# Jones–Zener expansion: conductivity in powers of the magnetic field

In the semiclassical relaxation-time model, each power of $\mathbf B$ in the conductivity is an integral over $\mathbf k$ that contains the band velocity, its derivatives and the relaxation time. This page derives the general term, then the first-order Hall term and the sign of the second-order diagonal term. It ends with a model warped heavy-hole band of the germanium kind.

## Premises and conventions

1. Carriers have charge $q$, energy $E(\mathbf k)$ and velocity $\mathbf v=\hbar^{-1}\nabla_k E$. There are two spin states per $\mathbf k$. For holes, $q=+e$, $E$ is the hole energy counted positive away from the valence-band top, $\mathbf k$ is the hole wave vector and $f$ is the hole occupation.
2. The fields $\mathbf F$ (electric) and $\mathbf B$ are uniform and steady, and $\hbar\dot{\mathbf k}=q(\mathbf F+\mathbf v\times\mathbf B)$. The band energy does not depend on $\mathbf B$. Berry-curvature terms, Landau quantisation and transitions between bands are left out.
3. Temperature and composition are uniform. Collisions are described by $-(f-f_0)/\tau(\mathbf k)$, with $\tau>0$ independent of the fields and $f_0(E)$ the Fermi function.
4. The response is linear in $\mathbf F$ and can be expanded about $\mathbf B=0$ to the order used. The integrals that appear converge.

SI units are used. The conductivity is defined by $J_i=\sum_j\sigma_{ij}F_j$, and a prime on $f_0$ means $d/dE$.

## Step 1: linearised Boltzmann equation

In the steady state,

$$\frac{q}{\hbar}(\mathbf F+\mathbf v\times\mathbf B)\cdot\nabla_k f=-\frac{f-f_0}{\tau}.$$

Write $f=f_0+g$, with $g$ linear in $\mathbf F$. Since $\nabla_k f_0=\hbar\mathbf v f_0'$, the magnetic force does not act on $f_0$: $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. The term $\mathbf F\cdot\nabla_k g$ is of second order in $\mathbf F$ and drops out. With

$$\Omega=\frac{q}{\hbar}(\mathbf v\times\mathbf B)\cdot\nabla_k ,$$

the remaining terms give

$$g+\tau\Omega g=q\tau(-f_0')\,\mathbf F\cdot\mathbf v .$$

## Step 2: solution order by order

Put $g=\sum_n g_n$, with $g_n$ proportional to $B^n$. The operator $\Omega$ carries one power of $B$, so equal powers give

$$g_0=q\tau(-f_0')\,\mathbf F\cdot\mathbf v,\qquad g_n=-\tau\Omega g_{n-1}.$$

For any function $w(E)$, $\Omega w=q\,w'(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. By the product rule, $-f_0'$ can therefore be taken in front of $\Omega$:

$$g_n=q(-f_0')\sum_j(-\tau\Omega)^n(\tau v_j)\,F_j .$$

A relaxation time that varies over an energy surface must stay to the right of $\Omega$, because $\Omega$ differentiates it.

## Step 3: the conductivity

The equilibrium part $f_0$ carries no current. With the density of states $2/(2\pi)^3=1/4\pi^3$ in $\mathbf k$ space,

$$J_i=\frac{q}{4\pi^3}\int d^3k\,v_i\,g .$$

Inserting $g_n$ and reading off the coefficient of $F_j$ gives the Jones–Zener expansion:

$$\boxed{\;\sigma_{ij}=\sum_{n\ge0}\sigma^{(n)}_{ij},\qquad \sigma_{ij}^{(n)}=\frac{q^2}{4\pi^3}\int d^3k\,(-f_0')\,v_i\,(-\tau\Omega)^n(\tau v_j)\;}$$

## Step 4: first order

Take $\mathbf B=B\hat{\mathbf z}$. Then $\mathbf v\times\mathbf B=B(v_y,-v_x,0)$ and

$$\Omega=\frac{qB}{\hbar}\left(v_y\frac{\partial}{\partial k_x}-v_x\frac{\partial}{\partial k_y}\right).$$

The term $n=1$ is

$$\sigma^{(1)}_{xy}=-\frac{q^3B}{4\pi^3\hbar}\int d^3k\,(-f_0')\,\tau v_x\left(v_y\frac{\partial}{\partial k_x}-v_x\frac{\partial}{\partial k_y}\right)(\tau v_y).$$

It is odd in $q$, so it changes sign with the carrier charge when band and relaxation time are the same.

## Step 5: moving $\Omega$ to the other factor

The second-order sign rests on one identity. For functions $a$, $b$ of $\mathbf k$ and a weight $w(E)$,

$$\int d^3k\,w\,a\,\Omega b=-\int d^3k\,w\,b\,\Omega a .$$

*Proof.* The field $\mathbf v\times\mathbf B$ has no divergence in $\mathbf k$ space, because $\nabla_k\cdot(\mathbf v\times\mathbf B)=\mathbf B\cdot(\nabla_k\times\mathbf v)$ and $\mathbf v$ is a gradient. Together with $\Omega w=0$ this gives

$$w\,(a\,\Omega b+b\,\Omega a)=\frac q\hbar\nabla_k\cdot(w\,ab\,\mathbf v\times\mathbf B).$$

Integrate over the region between two energy surfaces on which $\mathbf v\neq0$. The surface normal is parallel to $\mathbf v$, so the flux of $\mathbf v\times\mathbf B$ through each surface vanishes. If the region reaches the zone boundary, opposite faces cancel by periodicity. Letting the two surfaces approach the ends of the band gives the identity. The functions need to be smooth inside the region, so a band edge where derivatives depend on direction is permitted. $\square$

Applying the identity $n$ times to $\sigma^{(n)}_{ij}$ reverses the order of the factors and yields

$$\sigma^{(n)}_{ij}=(-1)^n\sigma^{(n)}_{ji}.$$

Odd orders are thus antisymmetric, and the first correction to a diagonal element is of second order.

## Step 6: sign of the second-order diagonal term

For $n=2$ and $i=j$,

$$\sigma^{(2)}_{ii}=\frac{q^2}{4\pi^3}\int d^3k\,(-f_0')\,(\tau v_i)\,\Omega\big[\tau\,\Omega(\tau v_i)\big].$$

Use Step 5 with $a=\tau v_i$ and $b=\tau\,\Omega(\tau v_i)$:

$$\boxed{\;\sigma^{(2)}_{ii}=-\frac{q^2}{4\pi^3}\int d^3k\,(-f_0')\,\tau\,\big[\Omega(\tau v_i)\big]^2\le0\;}$$

Each factor in the integrand is non-negative. The result holds for any direction $i$ relative to $\mathbf B$ and for either sign of $q$.

## Step 7: check on an ellipsoidal band

Let $E=\sum_i\hbar^2k_i^2/2m_i$ with constant $\tau$, density $n_c$ and $\mathbf B$ along $z$. Then

$$\Omega v_x=\frac{qB}{m_x}v_y,\qquad \Omega v_y=-\frac{qB}{m_y}v_x .$$

Because $(-f_0')v_i=-\hbar^{-1}\partial f_0/\partial k_i$, partial integration gives

$$\frac1{4\pi^3}\int d^3k\,(-f_0')v_i^2=\frac{n_c}{m_i}.$$

The two formulas above become

$$\sigma^{(1)}_{xy}=\frac{n_cq^3\tau^2B}{m_xm_y},\qquad \sigma^{(2)}_{xx}=-\frac{n_cq^4\tau^3B^2}{m_x^2m_y}.$$

Another route, which avoids the expansion in $B$, multiplies the linearised Boltzmann equation by $v_i$ and integrates. With Step 5 and $\Omega v_i=(q/m_i)(\mathbf v\times\mathbf B)_i$, the mean velocity $\mathbf V$ obeys

$$\frac{m_iV_i}{\tau}=q(\mathbf F+\mathbf V\times\mathbf B)_i .$$

Solving for $\mathbf J=n_cq\mathbf V$ gives

$$\sigma_{xx}=\frac{n_cq^2\tau/m_x}{1+q^2B^2\tau^2/m_xm_y},\qquad \sigma_{xy}=\frac{n_cq^3\tau^2B/m_xm_y}{1+q^2B^2\tau^2/m_xm_y}.$$

Their lowest field-dependent terms agree with the expansion in sign and in factor.

The truncated expansion follows the full result at small fields and separates from it as $qB\tau/\sqrt{m_xm_y}$ grows; when this parameter reaches 1, the second-order $\sigma_{xx}$ has dropped to zero, while the full one is still 1/2 of its zero-field value. The first-order $\sigma_{xy}$ is by then twice the full one. Plotted are $\sigma_{xx}$ in units of $n_cq^2\tau/m_x$ and $\sigma_{xy}$ in units of $n_cq^2\tau/\sqrt{m_xm_y}$, for $q>0$ and with density, masses and $\tau$ held fixed.

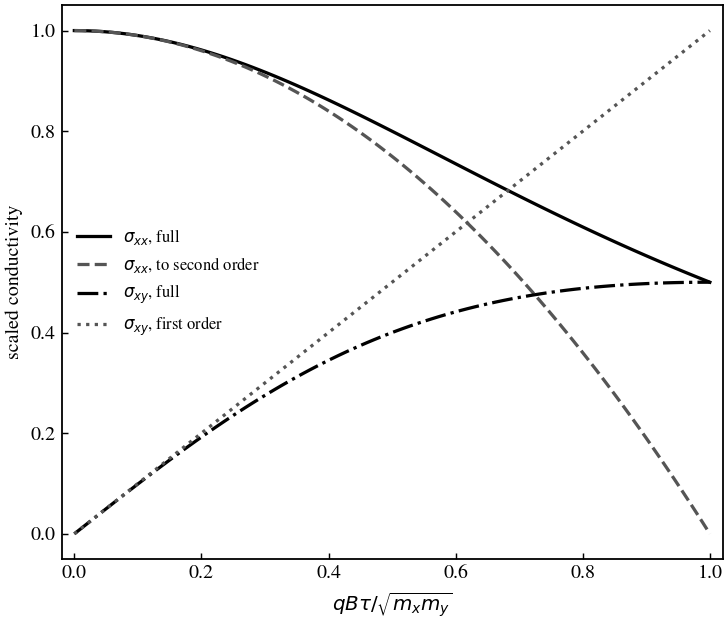

## Step 8: reduction for a warped band

The heavy-hole band of the model is

$$E=\frac{\hbar^2}{2m_0}\,\varepsilon(\mathbf k),\qquad \varepsilon=ak^2-\sqrt{b^2k^4+c^2(k_x^2k_y^2+k_y^2k_z^2+k_z^2k_x^2)},$$

with $m_0$ the free-electron mass, the axes along the cube edges and $\mathbf B$ along $z$. This form is used for all $\mathbf k$ that are occupied, and $\tau$ is taken as constant. Define

$$u_i=\frac12\frac{\partial\varepsilon}{\partial k_i},\qquad D=u_y\frac{\partial}{\partial k_x}-u_x\frac{\partial}{\partial k_y},\qquad \beta=\frac{qB\tau}{m_0}.$$

Then $\mathbf v=(\hbar/m_0)\mathbf u$ and $\tau\Omega=\beta D$.

**Separating energy and direction.** Write $\mathbf k=k\mathbf n$ with a unit vector $\mathbf n$, and $\varepsilon=k^2h(\mathbf n)$. Both $u_i$ and $D^nu_j$ are homogeneous of degree one in $\mathbf k$, so their product is $k^2G(\mathbf n)$. At fixed direction, $k=(2m_0E/\hbar^2h)^{1/2}$, which gives

$$k^4dk=\frac12\left(\frac{2m_0}{\hbar^2h}\right)^{5/2}E^{3/2}dE,\qquad k^2dk=\frac12\left(\frac{2m_0}{\hbar^2h}\right)^{3/2}E^{1/2}dE .$$

The first enters the conductivity and the second the hole density $p$. Partial integration links their energy integrals:

$$\int_0^\infty(-f_0')E^{3/2}dE=\frac32\int_0^\infty f_0E^{1/2}dE .$$

Dividing one by the other removes the statistics:

$$\sigma^{(n)}_{ij}=\frac{pq^2\tau}{m_0}(-\beta)^n\langle u_iD^nu_j\rangle,\qquad \langle G\rangle=\frac{3\int d\omega\,h^{-5/2}G(\mathbf n)}{\int d\omega\,h^{-3/2}},$$

where $d\omega$ is the element of solid angle. Derivatives are taken before $\mathbf k$ is set to $\mathbf n$.

**Three coefficients.** Let

$$S_0=\langle u_x^2\rangle,\qquad S_1=-\langle u_xDu_y\rangle,\qquad S_2=\langle(Du_x)^2\rangle .$$

Step 5 holds between any two energy surfaces, hence $\langle u_xD^2u_x\rangle=-S_2$. Through second order,

$$\sigma_{xx}=\frac{pq^2\tau}{m_0}(S_0-\beta^2S_2),\qquad \sigma_{xy}=\frac{pq^2\tau}{m_0}\,\beta S_1 .$$

The fourfold axis along $\mathbf B$ gives $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$, and it removes the elements that mix $z$ with $x$ or $y$.

**Measured combinations.** For current along $x$ and $J_y=J_z=0$, inversion of the tensor gives

$$\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2},\qquad \frac{F_y}{J_x}=\frac{\sigma_{xy}}{\sigma_{xx}^2+\sigma_{xy}^2}.$$

With the convention $R_H=F_y/(J_xB)$, the leading terms are

$$R_H=\frac{r_H}{pq},\quad r_H=\frac{S_1}{S_0^2},\qquad \frac{\Delta\rho}{\rho_0}=\beta^2\left(\frac{S_2}{S_0}-\frac{S_1^2}{S_0^2}\right),$$

where $\Delta\rho=\rho_{xx}(B)-\rho_0$ and $\rho_0=\rho_{xx}(0)$.

The fourfold rotation also gives $\langle(Du_y)^2\rangle=S_2$. The Cauchy–Schwarz inequality then states $S_1^2\le S_0S_2$, so this magnetoresistance cannot be negative. For an isotropic parabolic band, $h=\alpha$ is constant and $S_0=\alpha$, $S_1=\alpha^2$, $S_2=\alpha^3$. In that case $r_H=1$ and $\Delta\rho=0$ to this order.

## Numerical illustration

The assumed band parameters are $a$ = 13, $b$ = 8 and $c$ = 13. The bracket multiplying $c^2$ is at most $k^4/3$, and these values satisfy $a>\sqrt{b^2+c^2/3}$, so the hole energy is positive for $\mathbf k\neq0$. The assumed relaxation time is 3 × 10⁻¹³ s, and the field is 0.5 T along a cube edge. The results below belong to this single-band model; light holes are not included.

Each integrand is even in $k_x$, $k_y$ and $k_z$, so one octant of directions suffices. The integral over the azimuth is taken as a midpoint sum over 8 equally spaced angles in the octant. The angular integrals give:

| Quantity | Value |
|---|---|
| $S_0$ | 3.70 |
| $S_1$ | 9.18 |
| $S_2$ | 92.8 |
| $\beta$ | 0.0264 |

The zero-field mobility $\mu=q\tau S_0/m_0$ is 1950 cm²/(V s). The field then produces:

| Quantity | Formula | Value |
|---|---|---|
| Hall factor | $S_1/S_0^2$ | 0.672 |
| First-order Hall ratio $\sigma^{(1)}_{xy}/\sigma^{(0)}_{xx}$ | $\beta S_1/S_0$ | 0.0655 |
| Second-order change $\sigma^{(2)}_{xx}/\sigma^{(0)}_{xx}$ | $-\beta^2S_2/S_0$ | −1.75 % |
| Transverse magnetoresistance $\Delta\rho/\rho_0$ | $\beta^2(S_2/S_0-S_1^2/S_0^2)$ | 1.32 % |

The Hall factor lies below one, so reading the density as $1/(qR_H)$ would overestimate $p$ in this model. The magnetoresistance is positive although $\tau$ is constant. Since an isotropic parabolic band with constant $\tau$ gives a Hall factor of one and no magnetoresistance at this order, both deviations come from the warping.